Chloride adlayer on Cu(111): potential shift at fixed coverage

1. What I want to show

I write chloride adsorption as

Cl⁻(aq) ⇌ Cl_ads + γ e⁻,

where γ > 0 is the magnitude of the electrosorption valency: the number of electrons that leave the copper through the external circuit per adsorbed chloride at constant potential. For γ < 1 the remaining charge −(1 − γ) is booked with Cl_ads, so the equation balances. The claim is

(∂E/∂ln a)_θ = −RT/(γF)

for constant γ. Here a is the chloride activity, and θ is the fraction of adsorption sites that are occupied.

Conventions: E is the potential of the copper against a reference electrode that does not respond to chloride. The solution potential is taken as zero. Temperature and all other activities stay fixed. I count single particles, so kT/e stands for RT/F, with e the positive elementary charge.

One site would give the slope, but it could not tell me whether lateral interaction matters. Two neighbouring sites are the smallest model that can, so I use two.

2. The two-site model

I picture the adlayer as many independent pairs of equivalent sites. A pair holds n = 0, 1 or 2 chlorides and exchanges them with the solution, where the chemical potential is μ = μ° + kT ln a.

One adsorbed chloride has the free energy μ° − γe(E − E₀). This defines E₀: at E = E₀ an isolated adsorbed chloride and a dissolved one at unit activity have equal free energy. With γ > 0, a more positive E lowers this free energy and so favours adsorption.

Two chlorides on the same pair repel with a free energy w that does not depend on E. The charge of the bare double layer adds a term that is the same for all three values of n, and it cancels from the occupation probabilities.

With the abbreviations

x = a exp[γe(E − E₀)/kT],  b = exp(−w/kT),

the statistical weights are 1 for the empty pair, x for each of the two singly occupied states, and bx² for the full pair. The sum of weights is

Ξ = 1 + 2x + bx².

The mean number of chlorides is x d(ln Ξ)/dx, and half of it is the coverage:

θ = (x + bx²)/(1 + 2x + bx²).

Activity and potential enter this formula through x alone. The result already sits in that fact, but I want E itself in closed form.

3. Solving for the potential

Multiplying out gives a quadratic equation,

b(1 − θ)x² + (1 − 2θ)x − θ = 0.

For 0 < θ < 1 the product of its roots is −θ/[b(1 − θ)], which is negative. So there is one positive root:

x(θ) = 2θ / {1 − 2θ + √[(1 − 2θ)² + 4bθ(1 − θ)]}.

Two checks by hand. Without interaction b = 1, the square root is 1, and x = θ/(1 − θ), the Langmuir isotherm. At half coverage x = 1/√b for any b.

Taking the logarithm of the definition of x and solving for E:

E(θ, a) = E₀ + (kT/γe)[ln x(θ) − ln a].

The interaction sits in x(θ), which does not contain a. Differentiating at fixed θ,

(∂E/∂ln a)_θ = −kT/(γe) = −RT/(γF).

Per decade of activity this is −(ln 10)RT/(γF). Because the line is straight in ln a, the same slope holds for a finite change of activity.

4. Numbers

I take T = 298.15 K, a coverage θ = 0.3, and the two activities a = 0.001 and a = 0.01. The model parameters are assumed: E₀ = −0.5 V, w = 50 meV and, as the main case, γ = 0.8. For comparison I also run γ = 1 and an assumed γ = 0.5. The potentials below therefore belong to the model and are not measured properties of Cu(111).

The pair factor is b = 0.143, and the positive root is x = 0.646.

γ = 1:
E = -0.3338 V at the lower activity, -0.3929 V at the higher; slope -59.16 mV per decade.

γ = 0.8:
E = -0.2922 V at the lower activity, -0.3661 V at the higher; slope -73.95 mV per decade.

γ = 0.5:
E = -0.1675 V at the lower activity, -0.2858 V at the higher; slope -118.32 mV per decade.

The direction makes sense. More chloride in solution pushes chloride onto the surface, and a more negative potential pushes it back off. The smaller γ is, the less each millivolt does, so the larger the potential change needed to compensate one decade.

What does the repulsion do? For γ = 0.8 it raises the potential needed for this coverage by 13.2 mV relative to w = 0. The offset is (kT/γe) ln[x(θ)(1 − θ)/θ]. It is the same at both activities, so it drops out of the shift.

Solving for the potential in section 3 gave E(θ, a), which is plotted here against the activity on a logarithmic axis for the three values of γ, with θ = 0.3, T = 298.15 K and E₀ = −0.5 V held fixed. The repulsion is w = 50 meV, except on one line for γ = 0.8, where w = 0. All the lines are straight and fall more steeply for smaller γ, while the two for γ = 0.8 are parallel: the repulsion moves the line up without changing its slope.

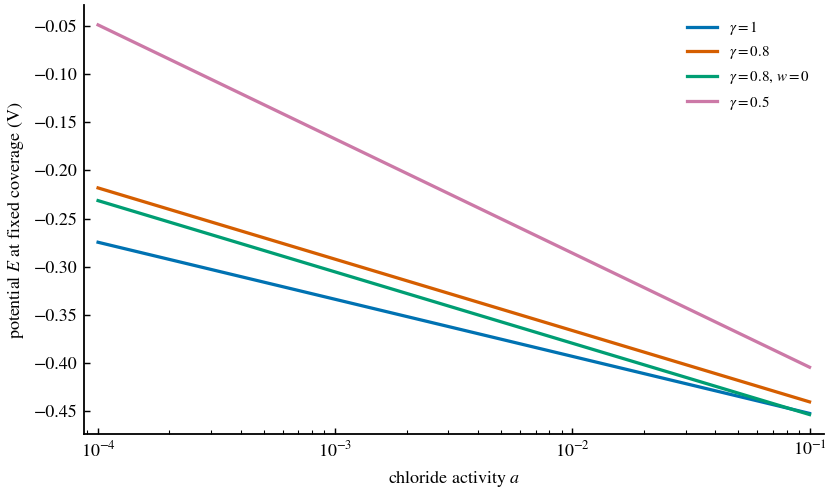

What if I forget to adjust the potential? At fixed E the factor x grows in proportion to a. Starting from θ = 0.3 and raising the activity from 0.001 to 0.01, I get θ = 0.625. The subscript θ in the derivative is therefore essential: the slope describes the path on which the potential is moved to cancel this gain.

5. Comparison with the general statement

The general argument needs no sites. Let Ω be the grand potential of an interface of fixed area, Q the charge supplied to the metal from outside, and N the number of adsorbed chlorides. I assume that the adlayer holds the whole chloride excess, so that fixed θ means fixed N. At constant temperature and constant activities of the other species,

dΩ = −Q dE − N dμ.

Changing variables with Φ = Ω + Nμ gives

dΦ = −Q dE + μ dN.

The mixed second derivatives of Φ are equal, hence

(∂μ/∂E)_N = −(∂Q/∂N)_E.

The right-hand derivative defines the valency: (∂Q/∂N)_E = γe. Its sign is positive because withdrawing electrons supplies positive charge. With dμ = kT d(ln a) I obtain

(∂ln a/∂E)_θ = −γe/kT,

and the reciprocal is the result of section 3.

In the two-site model Ω = −kT ln Ξ per pair, apart from the bare double-layer term. Differentiating with respect to E gives an adsorption charge of γe times the mean number of chlorides. So the γ that I put into the weights is the thermodynamic γ, and the two statements agree identically.

6. Does a larger cluster change the slope?

Take any finite set of M sites, with any interaction energy U that depends on the arrangement but not on E. An arrangement with n chlorides has the weight xⁿ exp(−U/kT). The coverage again depends on x alone, at given temperature. Moreover,

x dθ/dx = (⟨n²⟩ − ⟨n⟩²)/M > 0,

since n fluctuates. Fixed coverage therefore means fixed x, and fixed x means that ln a + γeE/kT is constant. The slope follows for every such cluster.

The next case is a triangle of three mutually neighbouring sites, a shape that fits the threefold symmetry of the (111) face. With the same w for each pair,

Ξ₃ = 1 + 3x + 3bx² + b³x³.

For γ = 0.8 and θ = 0.3 I solve its coverage equation numerically. The potential is -0.2753 V at the lower activity and -0.3492 V at the higher. Both lie above the two-site values, because each chloride now has two possible neighbours that repel it. The difference between them is -73.95 mV, the same as for the pair.

7. What constant γ buys

To see what the condition does, I let the two chlorides on a pair differ. The first releases γ₁ electrons, the second γ₂, both positive. Write u = e(E − E₀)/kT. The weights become

1,  2a exp(γ₁u),  b a² exp[(γ₁ + γ₂)u],

where w is now the repulsion at E = E₀. Let p₀ and p₂ be the probabilities of an empty and a full pair. Differentiating the coverage with respect to u and ln a, and taking the ratio, I find

(∂E/∂ln a)_θ = −RT/(γ_eff F),

γ_eff = [θp₀γ₁ + (1 − θ)p₂γ₂] / [θp₀ + (1 − θ)p₂].

The effective valency is a weighted mean. It tends to γ₁ for an almost empty layer and to γ₂ for an almost full one. It also equals (∂Q/∂N)_E/e in this model, so the thermodynamic relation survives with γ_eff in place of γ. For γ₁ = γ₂ the weights cancel and the constant-γ result returns.

The curve at fixed θ is still available in closed form. The weights look like those of section 2 with x = a exp(γ₁u) and a potential-dependent pair factor b(u) = b exp[−(γ₁ − γ₂)u]. Hence

ln a = ln x(θ; b(u)) − γ₁u,

with the function x(θ) of section 3 evaluated at b(u).

For assumed values γ₁ = 0.9 and γ₂ = 0.7, with the other inputs unchanged, I get:

at a = 0.001: γ_eff = 0.8923, local slope -66.30 mV per decade;
at a = 0.01: γ_eff = 0.8880, local slope -66.62 mV per decade.

The shift over the whole decade is -66.45 mV. The two local slopes differ, so this line is curved. A single γ then describes a point on it and not the whole line.

Half coverage is a special case. There x = 1/√b(u), and the equation collapses to

ln a = w/(2kT) − (γ₁ + γ₂)u/2.

This is a straight line with the mean valency, 0.800, and a slope of -73.95 mV per decade. So in this model a straight line at one coverage does not prove that the two chlorides have equal valencies.

8. What a slope says about charge transfer

It is tempting to read γ as the number of electrons handed over. I test that with a simple electrostatic picture. An ion gives λ electrons to the metal and keeps the charge −(1 − λ)e. It sits where a fraction g of the potential drop between solution and metal has been crossed. Both λ and g lie between 0 and 1. I assume that dipoles and displaced water add no potential-dependent energy.

For a metal potential φ_M and a solution potential φ_S, the electrical energy changes on adsorption by

−(1 − λ)e[φ_S + g(φ_M − φ_S)] − λeφ_M + eφ_S = −e[λ + (1 − λ)g](φ_M − φ_S).

Comparison with section 2 gives

γ = λ + (1 − λ)g,  or  1 − γ = (1 − λ)(1 − g).

Complete charge transfer, λ = 1, gives γ = 1 and a slope of -59.2 mV per decade at 298.15 K. The converse fails. The same slope results for g = 1, when an ion crosses the whole potential drop, whatever its λ.

Intermediate values are ambiguous too. The assumed pair λ = 0.5, g = 0.6 gives γ = 0.800. An ion with no charge transfer, λ = 0, gives the same γ if g has that value.

9. Using it backwards

Suppose a made-up reading at fixed coverage is −66 mV per decade, at the same temperature. Then

γ = −(ln 10)RT/(F × slope) = 0.896,

where the slope carries its negative sign. In the picture of section 8 this fixes the product (1 − λ)(1 − g) at 0.104. It does not fix λ and g separately.

The reference electrode needs care. Suppose I use a silver chloride electrode dipped into the same solution, at equilibrium with pure Ag and AgCl:

AgCl + e⁻ ⇌ Ag + Cl⁻.

By the Nernst equation its own potential moves by −RT/F per unit of ln a. The copper potential read against it then has the slope

−RT/(γF) + RT/F = −(RT/F)(1 − γ)/γ.

For γ = 0.8 that is -14.79 mV per decade. For γ = 1 it is zero: copper and reference move together, and the shift disappears from the reading. Before converting a slope to γ I therefore add the reference electrode's own shift back.

10. Result to keep

At fixed coverage, temperature and other activities, with constant γ and a chloride-independent reference,

E(a₂) − E(a₁) = −(RT/γF) ln(a₂/a₁).

The pair of sites gives this in closed form, with the lateral repulsion confined to a constant offset. Complete charge transfer in the picture of section 8 gives γ = 1 and -59.2 mV per decade at 298.15 K.